# Spin-exchange error of a raised-cosine CZ pulse

## Model, conventions and result

Two single-spin qubits have Zeeman energies that differ by $D>0$. Exchange $J(t)\ge 0$ is switched on for a time $T$ to make a controlled-phase (CZ) gate. The same exchange can swap the two antiparallel spin states, and the probability of that swap is the error computed here.

The example is a pair of germanium holes. Each hole is modelled as a pseudospin one-half with a common quantisation axis $z$. The exchange is isotropic, and $D$ and the mean Zeeman energy $\bar E$ stay constant during the pulse:

$$H=\frac{\bar E}{2}(\sigma_{z1}+\sigma_{z2})+\frac{D}{4}(\sigma_{z1}-\sigma_{z2})+J(t)\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right),\qquad \mathbf S_i=\tfrac12\boldsymbol\sigma_i .$$

The parallel states have energies $\pm\bar E$ and are untouched by $J$. In the antiparallel basis $|1\rangle=|{\uparrow\downarrow}\rangle$, $|2\rangle=|{\downarrow\uparrow}\rangle$, with Pauli matrices $\tau$,

$$H_{\rm a}=-\frac{J}{2}+\frac{D}{2}\tau_z+\frac{J}{2}\tau_x .$$

**Pulse area.** A diagonal gate with phases $\varphi_{ab}$ equals CZ up to single-qubit $z$ rotations and a global phase if

$$\varphi_{\uparrow\downarrow}+\varphi_{\downarrow\uparrow}-\varphi_{\uparrow\uparrow}-\varphi_{\downarrow\downarrow}=\pi \pmod{2\pi}.$$

The parallel phases cancel in this sum. The antiparallel block of the evolution operator is $e^{i\eta}V$, where $\eta=\int_0^T J\,dt/(2\hbar)$ and $V$ is a unitary matrix of determinant one. For such a matrix $V_{22}=V_{11}^*$, so the product of the diagonal elements has phase $2\eta$ whenever $V_{11}\neq0$. The conditional phase is therefore $\int_0^T J\,dt/\hbar$, and the smallest positive area that gives CZ is

$$\int_0^T J\,dt=\pi\hbar .$$

**Pulse shape.** The raised cosine is $J(t)=\tfrac12J_0[1-\cos(2\pi t/T)]$. Its area is $J_0T/2$, so $J_0=2\pi\hbar/T=h/T$. With $s=t/T$ and $x=DT/\hbar$,

$$\frac{J T}{\hbar}=\pi\,(1-\cos 2\pi s),\qquad \frac{J_0}{D}=\frac{2\pi}{x}.$$

Peak exchange well below $D$ thus means $x\gg2\pi$. A square CZ pulse of the same duration has $J=\pi\hbar/T$ throughout.

**Result.** Let $P=|V_{21}|^2$ be the probability that $|1\rangle$ ends as $|2\rangle$. Unitarity gives the reverse flip the same probability. To leading order in the exchange,

$$\boxed{P=\frac{\pi^2\sin^2(x/2)}{x^2\left(1-\dfrac{x^2}{4\pi^2}\right)^2}},\qquad P_{\rm square}=\frac{\pi^2\sin^2(x/2)}{x^2}.$$

Setting $\sin^2(x/2)$ to one gives the envelopes. For $x\to\infty$ they tend to $16\pi^6/x^6$ for the raised cosine, against $\pi^2/x^2$ for the square pulse.

## First derivation: perturbation theory in the exchange

Here the Zeeman difference is treated in full and the flip term $J\tau_x/2$ is the perturbation. Write $\omega=D/\hbar$ and

$$|\psi\rangle=e^{i\int_0^t J\,dt'/(2\hbar)}\left[c_1e^{-i\omega t/2}|1\rangle+c_2e^{i\omega t/2}|2\rangle\right].$$

The Schrödinger equation becomes

$$i\hbar\,\dot c_1=\frac J2e^{i\omega t}c_2,\qquad i\hbar\,\dot c_2=\frac J2e^{-i\omega t}c_1 .$$

Start from $c_1=1$, $c_2=0$, and keep $c_1=1$ in the second equation. Integration gives

$$c_2(T)=-\frac{i}{2\hbar}\int_0^TJ(t)e^{-i\omega t}dt=-\frac{i\pi}{2}\int_0^1(1-\cos2\pi s)e^{-ixs}ds .$$

Centre the pulse with $s=\tfrac12+u$. Then $1-\cos2\pi s=1+\cos2\pi u$, which is even in $u$, so the odd part of the exponential drops out:

$$c_2(T)=-\frac{i\pi}{2}e^{-ix/2}\int_{-1/2}^{1/2}(1+\cos2\pi u)\cos(xu)\,du .$$

The product of cosines splits into terms of frequency $x+2\pi$ and $x-2\pi$. Since $\sin(x/2\pm\pi)=-\sin(x/2)$, the integral is

$$\sin\frac x2\left[\frac2x-\frac1{x+2\pi}-\frac1{x-2\pi}\right]
=\sin\frac x2\left[\frac2x-\frac{2x}{x^2-4\pi^2}\right]
=\frac{2\sin(x/2)}{x\,(1-x^2/4\pi^2)} .$$

Hence

$$|c_2(T)|=\frac{\pi\,|\sin(x/2)|}{x\,|1-x^2/4\pi^2|},$$

whose square is the stated $P$.

For the square pulse the factor $1-\cos2\pi s$ is replaced by 1. The centred integral is then $2\sin(x/2)/x$, which gives $|c_2(T)|=\pi|\sin(x/2)|/x$ and the stated $P_{\rm square}$.

## Second derivation: transitions between instantaneous eigenstates

Now the exchange is included in the basis itself, and the perturbation is the rate at which that basis turns. Define

$$\tan\theta=\frac{J}{D},\qquad \Omega=\frac{\sqrt{D^2+J^2}}{\hbar},\qquad \Phi(t)=\int_0^t\Omega\,dt' .$$

The instantaneous eigenstates of $H_{\rm a}$ are

$$|+\rangle=\cos\tfrac\theta2|1\rangle+\sin\tfrac\theta2|2\rangle,\qquad |-\rangle=-\sin\tfrac\theta2|1\rangle+\cos\tfrac\theta2|2\rangle,$$

with energies $-J/2\pm\hbar\Omega/2$. They turn according to

$$\frac{d}{dt}|+\rangle=\frac{\dot\theta}{2}|-\rangle,\qquad \frac{d}{dt}|-\rangle=-\frac{\dot\theta}{2}|+\rangle .$$

Expand the state, apart from the common phase due to $-J/2$, as $a_+e^{-i\Phi/2}|+\rangle+a_-e^{i\Phi/2}|-\rangle$. The energy terms cancel and leave

$$\dot a_+=\frac{\dot\theta}{2}e^{i\Phi}a_-,\qquad \dot a_-=-\frac{\dot\theta}{2}e^{-i\Phi}a_+ .$$

The raised cosine starts and ends at $J=0$, where $|+\rangle=|1\rangle$ and $|-\rangle=|2\rangle$. The flip probability is therefore $|a_-(T)|^2$. To first order in $\dot\theta$,

$$a_-(T)=-\frac12\int_0^T\dot\theta\,e^{-i\Phi}dt .$$

For $J\ll D$ take $\theta=J/D$ and $\Phi=\omega t=xs$. Since $J/D=(\pi/x)(1-\cos2\pi s)$,

$$\frac{d\theta}{ds}=\frac{2\pi^2}{x}\sin2\pi s,\qquad a_-(T)=-\frac{\pi^2}{x}\int_0^1\sin(2\pi s)\,e^{-ixs}ds .$$

Two integrations by parts give

$$\int_0^1\sin(2\pi s)e^{-ixs}ds=\frac{2\pi\,(1-e^{-ix})}{4\pi^2-x^2}.$$

With $|1-e^{-ix}|=2|\sin(x/2)|$,

$$|a_-(T)|=\frac{\pi^2}{x}\,\frac{4\pi|\sin(x/2)|}{|4\pi^2-x^2|}=\frac{\pi|\sin(x/2)|}{x\,|1-x^2/4\pi^2|},$$

and squaring gives $P$ again.

For the square pulse $\theta$ jumps from 0 to $\pi/x$ at the start and back at the end. The two jumps contribute

$$a_-(T)=-\frac{\pi}{2x}\left(1-e^{-ix}\right),$$

so $P_{\rm square}=\pi^2\sin^2(x/2)/x^2$. The slower fall of its envelope comes from these jumps. The raised cosine has neither a jump in $J$ nor one in $\dot J$ at its ends.

## What each route assumes

Both routes use the same model: constant $D$, isotropic exchange, a common quantisation axis, unitary evolution and pulse area $\pi\hbar$. Their approximations differ.

**The first route** replaces $c_1(t)$ by 1. To see what this requires, integrate the equation for $c_2$ by parts once and keep the term local in time: $c_2\approx(J/2D)e^{-i\omega t}$. Inserted in the equation for $c_1$, it gives $\dot c_1=-i(J^2/4\hbar D)c_1$. Over the raised cosine $c_1$ then gains the phase

$$-\int_0^T\frac{J^2}{4\hbar D}dt=-\frac{\pi^2}{4x}\int_0^1(1-\cos2\pi s)^2ds=-\frac{3\pi^2}{8x}.$$

The route therefore needs both the transient admixture, at most $J_0/2D=\pi/x$, and this phase to be small. A small final $P$ alone does not establish either condition.

**The second route** replaces $a_+(t)$ by 1, which requires the basis to turn slowly compared with $\Omega$, or, for the square pulse, by small jumps. It needs $J\ll D$ in a separate step, where $\theta$ becomes $J/D$ and $\Phi$ becomes $xs$. The first correction to the phase is

$$\delta(s)=\frac{\pi^2}{2x}\int_0^s(1-\cos2\pi s')^2ds'
=\frac{\pi^2}{2x}\left[\frac{3s}{2}-\frac{\sin2\pi s}{\pi}+\frac{\sin4\pi s}{8\pi}\right],$$

so that $\delta(1)=3\pi^2/(4x)$. This is the relative phase of the two levels, twice the phase found for $c_1$ alone.

These corrections matter most where $\sin(x/2)=0$. There the leading amplitude vanishes, and a next-order term sets the error.

## The germanium pair: a pulse at a zero

Take $D/h=$ 300 MHz and $T=$ 20 ns. The peak exchange is $J_0/h=$ 50 MHz, and $J_0/D=$ 0.167. The argument is $x=$ 37.7, or $k=x/2\pi=DT/h=$ 6. Because $k$ is an integer, the boxed formula gives $P=0$. Its envelope at this $x$ is 5.67 × 10⁻⁶, and the envelope of the square pulse is 0.00694.

**The surviving term.** Return to the second route, still at first order in $\dot\theta$, and let $j=J/D$. With $d\theta/ds\approx j'-j^2j'$ and $e^{-i\Phi}\approx e^{-ixs}(1-i\delta)$,

$$a_-(T)\approx-\frac12\int_0^1\left(j'-j^2j'-i\delta j'\right)e^{-ixs}ds .$$

The functions $j'$, $j^2j'$ and the periodic part of $\delta$ times $j'$ contain harmonics up to the third. For integer $k\ge4$ they integrate to zero against $e^{-2\pi iks}$. The part of $\delta$ that grows linearly, $3\pi^2s/(4x)$, remains. Using

$$\int_0^1s\sin(2\pi s)e^{-2\pi iks}ds=\frac{1}{2\pi(k^2-1)},$$

one finds

$$|a_-(T)|\approx\frac12\,\frac{3\pi^2}{4x}\,\frac{2\pi^2}{x}\,\frac{1}{2\pi(k^2-1)}=\frac{3\pi}{32\,k^2(k^2-1)},\qquad
P_{\rm zero}\approx\left[\frac{3\pi}{32\,k^2(k^2-1)}\right]^2 .$$

For the given pulse $P_{\rm zero}=$ 5.46 × 10⁻⁸. At successive zeros this estimate falls as $k^{-8}$ for large $k$.

**Evolution without the weak-exchange expansion.** The two-level equation can also be solved numerically. Let $\mathbf c$ be the state vector without the common phase due to $-J/2$, and write $\mathbf c(s)=\sum_n e^{2\pi ins}\mathbf C_n(s)$, with $\mathbf C_n(0)=\delta_{n0}\mathbf c(0)$. The Schrödinger equation is satisfied if

$$i\frac{d\mathbf C_n}{ds}=\left(2\pi n+\frac x2\tau_z+\frac\pi2\tau_x\right)\mathbf C_n-\frac\pi4\tau_x(\mathbf C_{n-1}+\mathbf C_{n+1}).$$

The coefficients are constant, so one matrix exponential gives all $\mathbf C_n(1)$. Their sum is the final state, because $e^{2\pi in}=1$. The values below keep $|n|\le10$.

The pulse duration $T$ is varied about the zero at $DT/h=6$ in the plot, which shows the raised-cosine flip probability with $D/h=$ 300 MHz and the pulse area $\pi\hbar$ held fixed. The boxed formula vanishes at $DT/h=6$, whereas the full evolution has its minimum at a slightly shorter duration. This shift leaves a finite flip probability at $T=$ 20 ns.

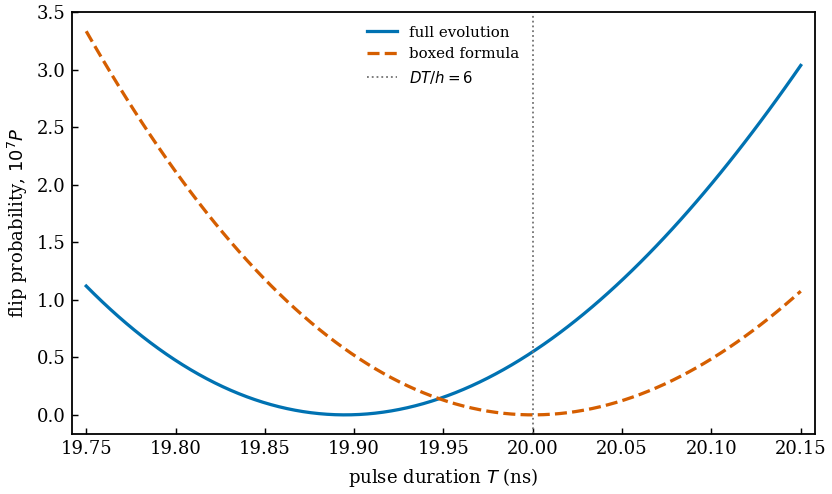

For a square pulse the Hamiltonian is constant, and its flip probability follows in closed form:

$$P_{\rm square}^{\rm full}=\frac{\pi^2}{x^2+\pi^2}\sin^2\frac{\sqrt{x^2+\pi^2}}{2}.$$

The second row of the table lengthens the pulse by $h/(2D)$, which moves it from a zero of $\sin(x/2)$ to a neighbouring maximum of $\sin^2(x/2)$. The exchange is rescaled to keep the area $\pi\hbar$.

| $T$ (ns) | $DT/h$ | Raised cosine, boxed formula | Raised cosine, full evolution | Square, full evolution |
|---|---|---|---|---|
| 20 | 6 | 0 | 5.49 × 10⁻⁸ | 2.94 × 10⁻⁵ |
| 21.7 | 6.50 | 3.48 × 10⁻⁶ | 3.45 × 10⁻⁶ | 0.00586 |

At the maximum, the boxed formula agrees with the full evolution within five percent. At the zero, $P_{\rm zero}$ does so as well. The change in duration by $h/(2D)$, which is 1.67 ns, raises the raised-cosine flip probability by a factor of 62.8. For an error bound that does not rely on this timing, the envelope value 5.67 × 10⁻⁶ is the relevant leading-order estimate at $T=$ 20 ns.